# Natural width of a CO v = 1–0 line: why does decay give 1/(2π × time) as a full width, and collisions as a half width?

**Question**

A process chamber holds pure CO gas at 300 K and 1 Pa. I am interested in the R(0) line of the v = 1–0 band, which runs from the lowest level (v = 0, J = 0) to the level v = 1, J = 1. For the upper level I take an assumed total spontaneous decay rate $A$ of 30 s⁻¹. For collisions that interrupt the phase of the molecular dipole I take an assumed cross section $\sigma$ of 1 nm².

My notes contain two formulas. A level of lifetime $1/A$ gives a line of *full* width $A/(2\pi)$. Interruptions with mean spacing $\tau$ give a line of *half* width $1/(2\pi\tau)$. Both have the form 1/(2π × time), so one of them looks wrong by a factor of 2. Which one is it? What is the natural width of my line, and how do the two widths combine?

---

**Answer**

Both formulas are right. An interruption gives the dipole of the molecule it hits a uniformly random phase, so the hit molecules cancel in the average and the mean dipole falls as $e^{-t/\tau}$. Decay empties the upper *population* as $e^{-At}$, and the dipole then falls as $e^{-At/2}$. The chain of problems below derives this and ends with your line.

**Conventions.** $\omega$ is angular frequency and $\nu=\omega/(2\pi)$ is frequency. HWHM and FWHM are the half and full widths at half maximum. $\Gamma_u$ and $\Gamma_l$ are the population decay rates of the upper and lower level. The complex dipole amplitude $a(t)$ of an undisturbed molecule goes as $e^{-i\omega_0t}$, and $|a(0)|=1$. The correlation function is the average over molecules

$$C(t)=\langle a^*(0)\,a(t)\rangle,\qquad C(0)=1 .$$

The profile for weak light near resonance is, by linear response,

$$I(\omega)=\frac1\pi\,\mathrm{Re}\int_0^\infty C(t)\,e^{i\omega t}\,dt .$$

Here the non-resonant term is dropped, and prefactors that depend on frequency are held at their value at line centre.

**Premises.** Collisions are instantaneous, independent of each other, and change the phase but not the populations. Every molecule has the same collision rate. Profiles are those in the molecule's own frame, so Doppler shifts are left out, as are wall collisions and thermal radiation.

## Problem 1: Counting interruptions

*Interruptions arrive at a constant rate $1/\tau$, whatever happened before. Find the probability $P_k(t)$ of exactly $k$ interruptions in a time $t$, and the mean wait for the first one.*

**Solution.** To have no interruption up to $t+dt$, a molecule must have none up to $t$ and none in $dt$:

$$P_0(t+dt)=P_0(t)\left(1-\frac{dt}{\tau}\right)\quad\Rightarrow\quad P_0(t)=e^{-t/\tau}.$$

The first interruption falls in $dt$ with probability $e^{-t/\tau}\,dt/\tau$, so the mean wait is

$$\int_0^\infty \frac{t}{\tau}\,e^{-t/\tau}\,dt=\tau .$$

Since the rate ignores the past, this holds from any starting instant. It is therefore also the mean time between successive interruptions.

For $k\ge1$, molecules enter the class "$k$ interruptions" from the class $k-1$ and leave it at the same rate:

$$\frac{dP_k}{dt}=\frac{P_{k-1}-P_k}{\tau},\qquad P_k(0)=0 .$$

Put $P_k=e^{-t/\tau}u_k$. Then $du_k/dt=u_{k-1}/\tau$ with $u_0=1$, and repeated integration gives $u_k=(t/\tau)^k/k!$. The result is the Poisson distribution

$$P_k(t)=\frac{(t/\tau)^k}{k!}\,e^{-t/\tau}.$$

## Problem 2: From interruptions to the dipole correlation

*Each interruption adds a random phase $\eta$, so that $a(t)$ acquires a factor $e^{-i\eta}$. The phases are independent and share one distribution. Find $C(t)$, first in general and then for $\eta$ uniform between 0 and $2\pi$.*

**Solution.** Define $q=\langle e^{-i\eta}\rangle$. After $k$ independent interruptions the average phase factor is $q^k$. Weighting with the probabilities of Problem 1 gives

$$C(t)=e^{-i\omega_0t}\sum_{k=0}^\infty P_k(t)\,q^k
=e^{-i\omega_0t}\,e^{-t/\tau}\sum_{k=0}^\infty\frac{(qt/\tau)^k}{k!}
=e^{-i\omega_0t}\,e^{-(1-q)t/\tau}.$$

For a uniform phase,

$$q=\frac1{2\pi}\int_0^{2\pi}e^{-i\eta}\,d\eta=0,
\qquad C(t)=e^{-i\omega_0t}\,e^{-t/\tau}.$$

In this case the molecules that have been hit cancel in the average, and what remains is the fraction $P_0$ that has not been hit.

Two other cases show what the premise of a uniform phase does. If $\eta=0$, then $q=1$ and the interruptions have no effect. If every $\eta$ equals $\pi$, then $q=-1$ and the correlation decays as $e^{-2t/\tau}$, twice as fast as for a uniform phase.

## Problem 3: From the correlation to the line

*Find the profile that belongs to $C(t)=e^{-i\omega_0t-\gamma t}$ with $\gamma>0$, and its width in frequency. Apply it to the interruptions of Problem 2.*

**Solution.** The integral is elementary:

$$I(\omega)=\frac1\pi\,\mathrm{Re}\,\frac{1}{\gamma-i(\omega-\omega_0)}
=\frac1\pi\,\frac{\gamma}{(\omega-\omega_0)^2+\gamma^2}.$$

This is a Lorentzian. It drops to half its peak at $|\omega-\omega_0|=\gamma$, so its HWHM in angular frequency is $\gamma$.

To pass to frequency, equal areas require $g(\nu)\,d\nu=I(\omega)\,d\omega$, hence $g(\nu)=2\pi I(2\pi\nu)$:

$$g(\nu)=\frac1\pi\,\frac{w}{(\nu-\nu_0)^2+w^2},\qquad w=\frac{\gamma}{2\pi}.$$

The area over the whole real axis is 1, and $w$ is the HWHM in frequency.

For interruptions with uniform phase, $\gamma=1/\tau$, and therefore

$$w_{\rm coll}=\frac{1}{2\pi\tau}\ \text{(HWHM)},\qquad
\Delta\nu_{\rm coll}=\frac1{\pi\tau}\ \text{(FWHM)}.$$

This confirms the second formula in your notes.

For general $q$ with $\mathrm{Re}\,q<1$, the exponent of Problem 2 splits into a real and an imaginary part. The real part gives $\gamma=(1-\mathrm{Re}\,q)/\tau$. The imaginary part moves the centre to $\omega_0-\mathrm{Im}\,q/\tau$. A uniform phase has $q=0$ and causes no shift.

## Problem 4: Decay of the two levels

*There are now no collisions. The populations of the two levels decay exponentially at the rates $\Gamma_u$ and $\Gamma_l$, and a decay leaves no superposition of the two levels behind. Find the width.*

**Solution.** A weak pulse at $t=0$ puts the molecule into a superposition of $|l\rangle$ and $|u\rangle$ with amplitudes $c_l$ and $c_u$. Populations are squared moduli of amplitudes, so each amplitude decays at *half* the population rate:

$$c_u(t)=c_u(0)\,e^{-iE_ut/\hbar-\Gamma_ut/2},\qquad
c_l(t)=c_l(0)\,e^{-iE_lt/\hbar-\Gamma_lt/2}.$$

The lost norm is the fraction of molecules that have decayed. By premise these add nothing to the mean dipole on this line. The rest contribute in proportion to $c_l^*c_u$, so with $\hbar\omega_0=E_u-E_l$

$$C(t)=e^{-i\omega_0t}\,e^{-(\Gamma_u+\Gamma_l)t/2}.$$

Problem 3 applies with $\gamma=(\Gamma_u+\Gamma_l)/2$:

$$w_{\rm nat}=\frac{\Gamma_u+\Gamma_l}{4\pi}\ \text{(HWHM)},\qquad
\Delta\nu_{\rm nat}=\frac{\Gamma_u+\Gamma_l}{2\pi}\ \text{(FWHM)}.$$

With a stable lower level and $\Gamma_u=A$, the FWHM is $A/(2\pi)$, the first formula in your notes. The factor of 2 is now located: at equal times $\tau=1/A$, the interruptions give a line twice as wide as the decay does.

Decay alone and interruptions alone are compared here at equal times, $1/A=\tau$, for a stable lower level and uniform random phases. Each profile is divided by its peak, and the detuning $\nu-\nu_0$ is in units of $1/(2\pi\tau)$. At half maximum the decay profile measures one unit from edge to edge, whereas the interruption profile extends one unit to either side of the centre.

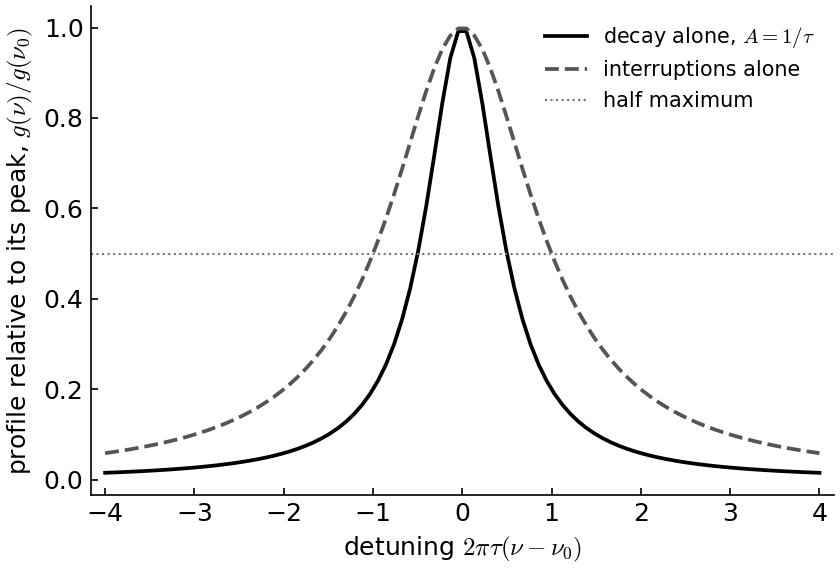

## Problem 5: Both processes together

*Decay and interruptions act independently. Show that the profile is still a Lorentzian, and find its width.*

**Solution.** For independent processes the average of the product is the product of the averages:

$$C(t)=e^{-i\omega_0t}\,e^{-(\Gamma_u+\Gamma_l)t/2}\,e^{-t/\tau}.$$

This is again a single exponential, with $\gamma=(\Gamma_u+\Gamma_l)/2+1/\tau$. Problem 3 gives a Lorentzian with

$$\boxed{\;\Delta\nu=\frac{\Gamma_u+\Gamma_l}{2\pi}+\frac{1}{\pi\tau}\;}\quad\text{(FWHM)}.$$

The widths add linearly, not as squares.

The same rule follows in the frequency domain. A Lorentzian of HWHM $w$ centred at zero has the Fourier transform $e^{-2\pi w|t|}$. Convolving two Lorentzians multiplies their transforms:

$$e^{-2\pi w_1|t|}\,e^{-2\pi w_2|t|}=e^{-2\pi(w_1+w_2)|t|}.$$

The convolution is thus a Lorentzian of HWHM $w_1+w_2$. When adding, take two half widths or two full widths. Adding $A/(2\pi)$ to $1/(2\pi\tau)$ would mix the two kinds.

## Problem 6: The interruption rate in a gas

*A pure ideal gas of molecules of mass $m$ has the number density $n$ and the temperature $T$. An interruption happens whenever a partner comes within a cross section $\sigma$ that does not depend on speed. Express $1/\tau$ and the collisional width.*

**Solution.** Relative to partners that approach at speed $v$, a molecule sweeps out the volume $\sigma v\,dt$ in the time $dt$. Averaged over speeds, this volume holds $n\sigma\bar v_{\rm rel}\,dt$ partners, so

$$\frac1\tau=n\,\bar v_{\rm rel}\,\sigma .$$

In thermal equilibrium each velocity component of a molecule is Gaussian with variance $k_BT/m$. The difference of two independent components has the variance $2k_BT/m=k_BT/\mu$, where $\mu=m/2$ is the reduced mass. The relative speed therefore follows a Maxwell distribution with mass $\mu$. With $s=v\sqrt{\mu/(k_BT)}$,

$$\bar v_{\rm rel}=\sqrt{\frac{k_BT}{\mu}}\;\sqrt{\frac2\pi}\int_0^\infty s^3e^{-s^2/2}\,ds
=\sqrt{\frac{8k_BT}{\pi\mu}} ,$$

because the integral equals 2. The collisional width is

$$w_{\rm coll}=\frac{n\,\bar v_{\rm rel}\,\sigma}{2\pi}\ \text{(HWHM)},\qquad n=\frac{p}{k_BT}.$$

At fixed temperature it is proportional to the pressure $p$.

## Problem 7: What pressure does to the line centre

*Light meets each molecule at its own line centre, so that the absorption coefficient at fixed temperature is proportional to $n\,g(\nu_0)$. How does it depend on $n$?*

**Solution.** From Problem 3, $g(\nu_0)=1/(\pi w)=2/(\pi\Delta\nu)$. Write $\Gamma=\Gamma_u+\Gamma_l$ and insert the widths of Problems 5 and 6:

$$n\,g(\nu_0)=\frac{4n}{\Gamma+2n\bar v_{\rm rel}\sigma}\;\longrightarrow\;\frac{2}{\bar v_{\rm rel}\,\sigma}\qquad(n\to\infty).$$

More molecules absorb, but each one spreads its absorption over a wider line, and the value at the centre levels off. It reaches half its limit at

$$n^*=\frac{\Gamma}{2\bar v_{\rm rel}\,\sigma}.$$

At this density $\Delta\nu_{\rm coll}=\Delta\nu_{\rm nat}$.

## Problem 8: Your CO line

*Find the natural width of the R(0) line, the total width at 1 Pa, and the pressure at which collisions and decay contribute equally.*

**Solution.** *Which rates enter?* The lower level v = 0, J = 0 is the lowest level of the molecule. It cannot emit, so $\Gamma_l=0$. The upper level has $\Gamma_u=A$, where $A$ must be the sum over *all* emissions that leave v = 1, J = 1. Within the v = 1–0 band alone, the selection rule $\Delta J=\pm1$ allows two, to J = 0 and to J = 2. The Einstein coefficient of the R(0) line by itself would therefore give too small a width.

*Natural width.* With the assumed $A$ of 30 s⁻¹ the lifetime is 33.3 ms, and

$$\Delta\nu_{\rm nat}=\frac{A}{2\pi}$$

comes to **4.77 Hz** (FWHM). The HWHM is 2.39 Hz. Dividing the FWHM by the speed of light gives 1.59 × 10⁻¹⁰ cm⁻¹.

*Collisions.* The remaining steps use a molecular mass of 28 amu and the assumed $\sigma$:

| Quantity | Formula | Value |
|---|---|---|
| Number density | $n=p/(k_BT)$ | 2.41 × 10²⁰ m⁻³ |
| Mean relative speed | $\bar v_{\rm rel}=\sqrt{8k_BT/(\pi\mu)}$ | 674 m/s |
| Interruption rate | $1/\tau=n\bar v_{\rm rel}\sigma$ | 1.63 × 10⁵ s⁻¹ |
| Mean time between interruptions | $\tau$ | 6.15 × 10⁻⁶ s |
| Collisional FWHM | $1/(\pi\tau)$ | 51.8 kHz |
| Total FWHM | $A/(2\pi)+1/(\pi\tau)$ | 51.8 kHz |

In this model the collisional part is 1.08 × 10⁴ times the natural part, so the width at 1 Pa is set by collisions.

*Equal contributions.* Setting $A/(2\pi)=n\bar v_{\rm rel}\sigma/\pi$ gives the density $n^*$ of Problem 7, and with the ideal gas law

$$p^*=\frac{A\,k_BT}{2\,\bar v_{\rm rel}\,\sigma},$$

which is 9.22 × 10⁻⁵ Pa. At that pressure the Lorentzian is twice as wide as the natural line. Below it, decay contributes more than half of the width.